Dear colleague,

When the moments at the two ends of a Co²⁺–O–Co²⁺ bond are not parallel, the charge on the bond can shift sideways. I derive here the resulting dipole moment P from a three-atom model, first for one hole on the bond and then for two. The two-hole case is the one that represents your bond.

1. PREMISES AND CONVENTIONS

Geometry. Oxygen sits at the origin, Co 1 at −a x̂ and Co 2 at +a x̂. The unit vector from Co 1 to Co 2 is e₁₂ = x̂. Dipole moments are taken about the oxygen. The cluster is symmetric under the reflections x → −x, y → −y, z → −z and y ↔ z.

Holes. I count holes, each of charge +e with e > 0. Each Co²⁺ ion is modelled by one hole in its t2g shell, and its eg holes are left out. The cluster without holes has no dipole moment, by inversion about the oxygen. Two holes stand for Co²⁺–O–Co²⁺, and one hole stands for the same bond with one electron added.

Orbitals. The real t2g orbitals are numbered d_x = yz, d_y = zx, d_z = xy. They and the oxygen orbitals p_x, p_y, p_z are taken as orthonormal.

Restriction of the Co states. Spin-orbit coupling selects the j = 1/2 doublet of the hole, and a local exchange field polarises this doublet along the unit vector e₁ on Co 1 and e₂ on Co 2. All other t2g states are left out of the model. Each Co ion therefore offers one state to a hole.

Energies. A hole has energy 0 on Co and Δ > 0 on oxygen. Two holes on oxygen do not repel each other. V is the real transfer amplitude of a hole between xy on Co 1 and p_y.

Dipole elements. Within one atom, orbitals have definite parity about their nucleus. Dipole elements between the two Co ions are left out. Between Co and oxygen the integral that matters is

I = ∫ d³r p_z(r) y d_yz(r),

which is a length.

The angle θ between e₁ and e₂ satisfies 0 < θ < π. I abbreviate C = e₁ × e₂ and c = cos(θ/2) > 0.

2. THE j = 1/2 DOUBLET

Let χ be a normalised two-component spinor and σ the Pauli matrices. Define

D(χ) = (1/√3) Σ_α d_α σ_α χ, with α = x, y, z.

Because σ_α² = 1, each of the three terms contributes 1/3 to the norm, so D(χ) is normalised.

Let l be the effective orbital momentum of the t2g shell, with l = 1 and matrix elements (l_γ)_αβ = −i ε_γαβ. The product rule of the Pauli matrices then gives

(l·σ + 2) D(χ) = 0.

With s = σ/2 this means j(j+1) = 2 + 3/4 − 2 = 3/4, so D(χ) has j = 1/2.

The spinors χ₁ and χ₂ point along e₁ and e₂: ⟨χⱼ|σ|χⱼ⟩ = eⱼ. The true spin of the hole follows from (1/3) Σ_α σ_α σ_k σ_α = −σ_k/3, so it points along −eⱼ. Reversing both vectors leaves C unchanged, and you may equally read eⱼ as the direction of the true spin.

3. TRANSFER TO THE OXYGEN

The reflections y → −y and z → −z allow transfer from xy to p_y and from zx to p_z. They forbid transfer from yz to any p orbital, and from any t2g orbital to p_x. The reflection y ↔ z makes the two allowed amplitudes equal.

The reflection x → −x turns xy on Co 1 into minus xy on Co 2, and likewise for zx, while p_y and p_z stay as they are. The amplitude from Co 2 is therefore −V. Writing T for the transfer from Co to oxygen, and Dⱼ for D(χⱼ) on ion j,

T D₁ = (V/√3) Q₁,  T D₂ = −(V/√3) Q₂,
Qⱼ = p_y σ_z χⱼ + p_z σ_y χⱼ.

Since σ_y² = σ_z² = 1, the overlaps are ⟨Qⱼ|Qₖ⟩ = 2⟨χⱼ|χₖ⟩.

4. TWO INDEPENDENT TWO-LEVEL PROBLEMS

The overlap of the spinors obeys |⟨χ₁|χ₂⟩|² = (1 + e₁·e₂)/2 = c². I fix the free phase of χ₂ so that ⟨χ₁|χ₂⟩ = c. Now take

φ₊ = (D₁ − D₂)/√2,  φ₋ = (D₁ + D₂)/√2.

Then T φ± = (V/√6)(Q₁ ± Q₂), whose squared norm is

W±² = (4V²/6)(1 ± c) = (2V²/3)(1 ± c).

The two oxygen states are orthogonal, because ⟨Q₁ + Q₂|Q₁ − Q₂⟩ = 2 − 2c + 2c − 2 = 0. With u± = T φ±/W±, the Hamiltonian splits into two blocks, one for φ₊ and u₊ and one for φ₋ and u₋. Each has diagonal elements 0 and Δ and off-diagonal element W±. The remaining oxygen states stay at Δ, uncoupled.

The lower energy in each block is

E± = (Δ − S±)/2,  S± = √(Δ² + 4W±²).

Write the lower state as ψ± = A± φ± + B± u± with real A± and B±. By the Hellmann–Feynman theorem, A±B± = (1/2) dE±/dW±. Differentiating E± gives

A±B± = −W±/S±.

5. DIPOLE MOMENT OF EACH STATE

First, the terms inside one atom. Parity removes all y and z elements, and it removes x on the oxygen. On Co, x gives −a and +a with equal weights, and these cancel in φ±. What remains is the cross term between Co and oxygen:

⟨r⟩± = 2(A±B±) Re⟨φ±|r|u±⟩ = −(2/S±) Re⟨φ±|r T|φ±⟩.

Second, the transverse elements. The operator y connects yz with p_z, and z connects yz with p_y. Both elements equal I, by the reflection y ↔ z. They are the same for both Co ions, because yz does not change sign under x → −x. This differs from the transfer amplitude, which does change sign, and the sideways shift rests on that difference. Elements leading to p_x drop out, since u± contains no p_x. On the remaining oxygen orbitals,

y Dⱼ → (I/√3) p_z σ_x χⱼ,  z Dⱼ → (I/√3) p_y σ_x χⱼ.

For the y component in φ₊, with σ_x σ_y = iσ_z,

⟨φ₊|y T|φ₊⟩ = (IV/6)(χ₁ − χ₂)† iσ_z (χ₁ + χ₂).

The terms with the same spinor on both sides are imaginary. The mixed terms give i(⟨χ₁|σ_z|χ₂⟩ − ⟨χ₂|σ_z|χ₁⟩) = −2 Im⟨χ₁|σ_z|χ₂⟩. Hence

Re⟨φ₊|y T|φ₊⟩ = −(IV/3) Im⟨χ₁|σ_z|χ₂⟩.

For the z component σ_x σ_z = −iσ_y, so

Re⟨φ₊|z T|φ₊⟩ = +(IV/3) Im⟨χ₁|σ_y|χ₂⟩.

In φ₋ the sign of χ₂ is exchanged between the two factors, which reverses both results.

Third, the spin matrix element. The projector on χⱼ is (1 + eⱼ·σ)/2. Taking a trace with both projectors,

⟨χ₁|σ|χ₂⟩⟨χ₂|χ₁⟩ = Tr[(1 + e₁·σ) σ (1 + e₂·σ)]/4 = (e₁ + e₂ − iC)/2.

Since ⟨χ₂|χ₁⟩ = c, we have Im⟨χ₁|σ|χ₂⟩ = −C/(2c).

Insert this, and use x̂ × C = (0, −C_z, C_y). The transverse parts combine into

Re⟨φ±|r T|φ±⟩ = ∓(IV/6c) e₁₂ × C,

⟨r⟩± = ±(IV/(3c S±)) e₁₂ × C.

Fourth, the component along the bond. Let J be the element of x between xy on Co 1 and p_y. Under x → −x both x and the orbital change sign, so Co 2 has the same J, and y ↔ z gives the same J for zx and p_z. Then ⟨φ±|x T|φ±⟩ = (JV/6)⟨Q₁ ∓ Q₂|Q₁ ± Q₂⟩ = 0. The dipole moment is perpendicular to the bond.

6. ONE HOLE

Because W₊ > W₋, the single hole occupies ψ₊. Its dipole moment is P = e⟨r⟩₊. To leading order in V/Δ, S₊ becomes Δ and

P(one hole) = (eV/3Δ) I e₁₂ × (e₁ × e₂)/cos(θ/2).

7. TWO HOLES

Without repulsion on the oxygen, the two holes fill the two lowest one-hole states, ψ₊ and ψ₋. Both lie below 0, and all other states lie at Δ or above. For small V this two-hole state goes over into one hole on each Co ion. The dipole moment is a one-particle operator, so the two contributions add:

P = (eVI/3c)(1/S₊ − 1/S₋) e₁₂ × C.

The leading terms cancel. Expanding 1/S± = (1/Δ)(1 − 2W±²/Δ² + …) and using W₊² − W₋² = 4cV²/3,

1/S₊ − 1/S₋ = −8cV²/(3Δ³) + …

The factor c cancels, and to leading order

P(two holes) = −(8e/9)(V/Δ)³ I e₁₂ × (e₁ × e₂).

The signs refer to V as a hole amplitude. Exchanging the order of two fermion operators changes the sign of a transfer term, so if you quote the amplitude of an electron, replace V by −V in both results.

8. THE SPIN CURRENT

The same two states give the exchange energy. To fourth order in V, E± = −W±²/Δ + W±⁴/Δ³. In the sum E₊ + E₋ the second-order part does not depend on θ. The fourth-order part is (8V⁴/9Δ³)(1 + c²). With c² = (1 + e₁·e₂)/2, its angular part is

K e₁·e₂,  K = 4V⁴/(9Δ³).

Rotate e₁ by a small angle δ about a unit vector n. Then e₁ changes by δ n × e₁ and the energy by Kδ n·(e₁ × e₂). The torque on moment 1 is therefore −K e₁ × e₂, and the torque on moment 2 is the opposite. Angular momentum passes from Co 1 to Co 2 at the rate

j = K e₁ × e₂,

which is the spin current through the bond. Dividing the two-hole result by K gives, to leading order,

P = −(2eI/V) e₁₂ × j.

The dipole moment is thus perpendicular both to the bond and to the polarisation of the spin current. It reverses when the sense of rotation from e₁ to e₂ reverses, and it vanishes when e₁ × e₂ lies along the bond.

9. NUMBERS FOR A MODEL Co²⁺–O–Co²⁺ BOND

I take assumed parameters: V = 0.6 eV, Δ = 4 eV and I = 0.2 Å. The numbers below belong to this model. Let e₁ point along x̂, and let e₂ be turned from it by θ = 60° towards ŷ. Then e₁ × e₂ = ẑ sin θ and e₁₂ × ẑ = −ŷ, so the two-hole dipole moment points along +ŷ:

P_y = (8e/9)(V/Δ)³ I sin θ.

With V/Δ = 0.150, this is the elementary charge times 0.0520 pm, or 0.00250 debye. The unexpanded expression with S₊ and S₋ gives 0.00229 debye, which is 8.23 percent less.

The plot below shows both expressions for the two-hole P_y as V varies, with Δ = 4 eV, I = 0.2 Å and θ = 60° held fixed. The leading-order result lies above the unexpanded one, and the gap between them widens as V grows.

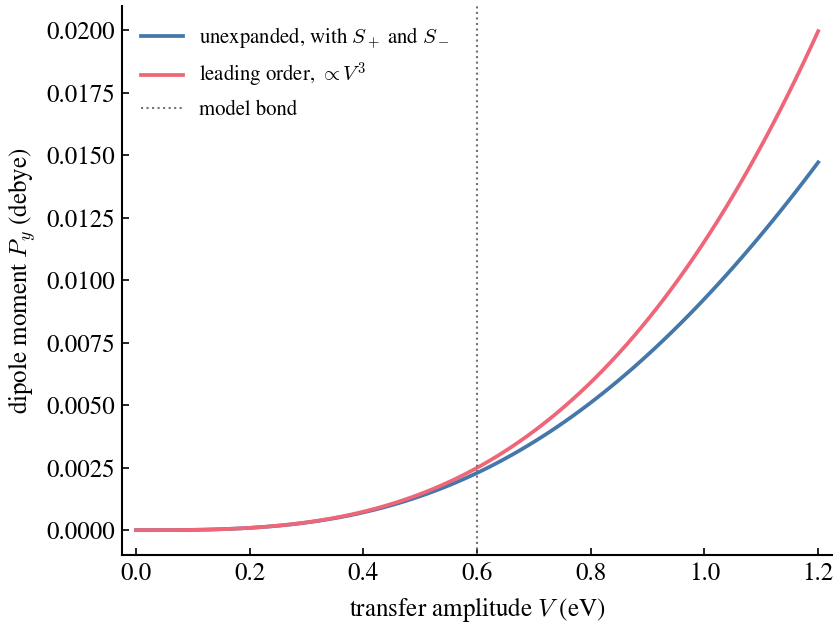

The exchange constant is K = 0.900 meV, and the spin current has the z component K sin θ = 0.779 meV. Inserted into P = −(2eI/V) e₁₂ × j, it returns the leading-order dipole moment of 0.00250 debye along +ŷ.